# How large may the time step be? Limits and scaling of an upwind level-set etch

**Student:** I'm simulating wet etching of a MEMS cavity in silicon on a 0.5 µm grid. The front moves less than one cell per step. Surely that suffices?

**Lecturer:** In one dimension, yes. In three, no. Let us fix the model first. The cavity is $\phi<0$, the solid is $\phi>0$, and

$$\phi_t+F|\nabla\phi|=0,\qquad 0\le F\le F_{\max}.$$

The rate $F$ may vary in space and time but does not depend on $\phi$, so the etch is isotropic. For numbers, take an assumed uniform rate of 20 nm/s. The results are those of this model cavity.

On a uniform $d$-dimensional grid, let $m_i$ be the smaller of the two neighbours of $\phi$ along axis $i$, and $s_i=\max(\phi-m_i,0)$. The Rouy–Tourin scheme with forward Euler is

$$G=\phi-\lambda\sqrt{\sum_{i=1}^d s_i^2},\qquad \lambda=\frac{F\,\Delta t}{h}.$$

## Dimensional analysis

**Student:** Why should the size of $\phi$ not matter?

**Lecturer:** Multiply all values by a positive constant and $G$ is multiplied by it too. That leaves $F_{\max}$, $\Delta t$ and $h$, which form one dimensionless group. A limit that is to hold for all data must therefore read

$$\Delta t_{\max}=\frac{h}{F_{\max}}\,g(d).$$

Monotone means that raising any old value never lowers a new one. Raising a neighbour can only reduce the $s_i$, so it cannot lower $G$. The centre value is the critical one. Where some $s_i>0$,

$$\frac{\partial G}{\partial\phi}=1-\lambda R,\qquad R=\frac{\sum_i s_i}{\sqrt{\sum_i s_i^2}}.$$

**Student:** Each slope contributes at most $\lambda$, so I'd demand $\lambda\le1/d$.

**Lecturer:** That is sufficient, but the contributions cannot all reach $\lambda$ together. From

$$d\sum_i s_i^2-\Big(\sum_i s_i\Big)^2=\sum_{i<j}(s_i-s_j)^2\ge0$$

follows $R\le\sqrt d$, with equality for equal slopes. If all $s_i=0$, then $G=\phi$. Since $G$ is continuous across the switches between these cases, the scheme is monotone for all data exactly when

$$\boxed{\frac{F_{\max}\Delta t}{h}\le\frac1{\sqrt d}}$$

Here $F_{\max}$ is the largest rate attained on the grid. In your case $\Delta t_{\max}=$ 14.4 s. Your $1/d$ rule would give 8.33 s and cost $\sqrt3$ times as many steps, before rounding.

## Flat and diagonal fronts

**Student:** My cavity floor is flat. Why pay for diagonals?

**Lecturer:** Take slopes in the ratio $1:\varepsilon:\dots:\varepsilon$. For small $\varepsilon\ge0$,

$$R=\frac{1+(d-1)\varepsilon}{\sqrt{1+(d-1)\varepsilon^2}}=1+(d-1)\varepsilon+O(\varepsilon^2).$$

A flat floor tolerates $\lambda=1$, but a small tilt lowers the local limit $1/R$ at first order. At the other end, write $s_i\propto1+\delta_i$ with $\sum_i\delta_i=0$:

$$R=\sqrt d\left(1-\frac1{2d}\sum_i\delta_i^2+\dots\right).$$

Near the diagonal the relief is of second order. In three dimensions the straight line $1+2\varepsilon$ meets the diagonal value $\sqrt3$ at $\varepsilon=(\sqrt3-1)/2=$ 0.366, which marks the crossover between the two regimes. A hemispherical cavity has normals along the diagonals, so a flat-floor limit does not cover it.

**Student:** And the number of dimensions?

**Lecturer:** Going from $d=1$ to $d=2$ divides the permitted step by $\sqrt2$. For large $d$, one more dimension multiplies it by

$$\sqrt{\frac d{d+1}}=1-\frac1{2d}+\dots$$

## Steps that are too large

**Student:** Suppose I use 20 s anyway. Monotonicity sounds like a mathematician's worry.

**Lecturer:** Then $\lambda=$ 0.800, above $1/\sqrt3=$ 0.577. Put a node at height $s$ above neighbours that are all zero. Its new value is $s(1-\sqrt3\lambda)=$ −0.386$\,s$, a new minimum below every neighbour.

It can also grow. On a diagonal front with height difference $s_0>0$ per cell along each axis, add a checkerboard $a(-1)^{i+j+k}$. While $2|a|<s_0$, each $s_i$ equals $s_0\pm2a$, and one step gives

$$a\to(1-2\sqrt3\,\lambda)\,a.$$

Write $\lambda=(1+\eta)/\sqrt3$. The magnitude of the factor is $1+2\eta$, so growth begins right at the monotonicity limit. For $\eta\gg1$ it approaches $2\eta$. Your step gives a factor of 1.77 per step, or 17.4 after five steps if the checkerboard still satisfies $2|a|<s_0$.

## Steps that are very small

**Student:** Then I'll take tiny steps and get rid of the error.

**Lecturer:** You get rid of the time error. Put a weak ripple $a\cos[q(i-j)]$ on the same diagonal front. Its wavenumber along the front is $k=\sqrt2\,q/h$. To first order in $a$, the differential equation leaves it unchanged, because the ripple's gradient is perpendicular to the front normal. The scheme multiplies it each step by

$$g_q=1-\frac{2\lambda}{\sqrt3}(1-\cos q).$$

With uniform $F$, etching a distance $H$ along the normal takes $H/(\lambda h)$ steps. For small $q$, the logarithmic damping is

$$-\frac{H}{\lambda h}\ln g_q=\frac{Hhk^2}{2\sqrt3}\left[1-\frac{q^2}{12}+\frac{\lambda q^2}{2\sqrt3}+\dots\right].$$

The leading term contains no $\lambda$. As $\Delta t\to0$ the damping stays, and it is set by $h$. The two corrections cancel at $\lambda=1/(2\sqrt3)$, half the monotonicity limit. Below that the grid correction is the larger, above it the time correction.

**Student:** So which features survive?

**Lecturer:** Set the leading damping to one. The crossover wavelength is

$$L_c=2\pi\sqrt{\frac{Hh}{2\sqrt3}},$$

and the surviving fraction is $\exp[-(L_c/L)^2]$ at leading order in $q$. For $L\gg L_c$ the loss is $(L_c/L)^2$. For $L\ll L_c$, with $q$ still small, the ripple is erased exponentially. With $H=$ 50 µm, $L_c=$ 16.9 µm, or 33.8 cells.

## Refining the grid

**Student:** Then I'll halve $h$.

**Lecturer:** That divides $L_c$ by $\sqrt2$. Now count the cost for a cubic domain of edge $W=$ 100 µm, updating every cell. There are $(W/h)^3$ cells and at least $\sqrt3H/h$ steps, so the work is

$$\sqrt3\,\frac{HW^3}{h^4}$$

before the number of steps is rounded up. It does not depend on a uniform $F$: a faster etch needs a shorter step but ends sooner.

| $h$ (µm) | $\Delta t_{\max}$ (s) | Steps | Cell updates | $L_c$ (µm) |
|---|---|---|---|---|
| 1.00 | 28.9 | 87 | 8.70 × 10⁷ | 23.9 |
| 0.50 | 14.4 | 174 | 1.39 × 10⁹ | 16.9 |
| 0.25 | 7.22 | 347 | 2.22 × 10¹⁰ | 11.9 |

**Student:** So halving the smallest surviving wavelength means dividing $h$ by four, and that costs a factor $4^4$.

**Lecturer:** Yes, apart from rounding the steps. The time step has a ceiling at $h/(\sqrt3F_{\max})$, and going far below it leaves the leading ripple damping where it was. With this scheme, keeping finer ripples at the same etch depth requires a smaller $h$.

The plot below shows the fraction of a weak ripple on the diagonal front that survives an etch of $H=$ 50 µm, for the three grids of the table, each at $\lambda=1/\sqrt3$. Each curve crosses $1/e$ close to its $L_c$, and dividing $h$ by four moves this crossing to about half the wavelength.

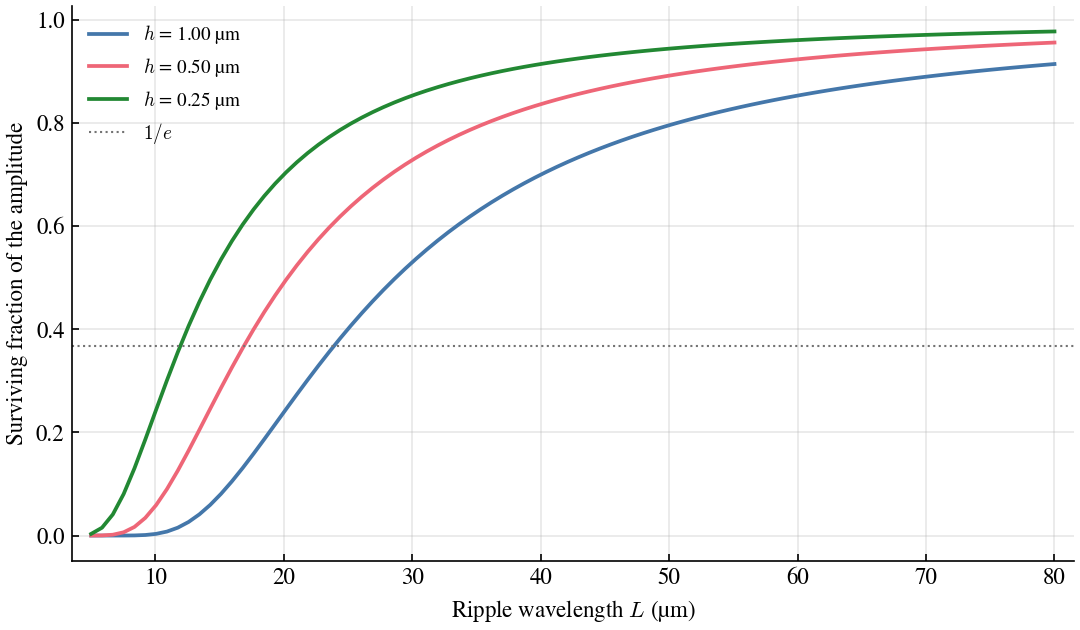

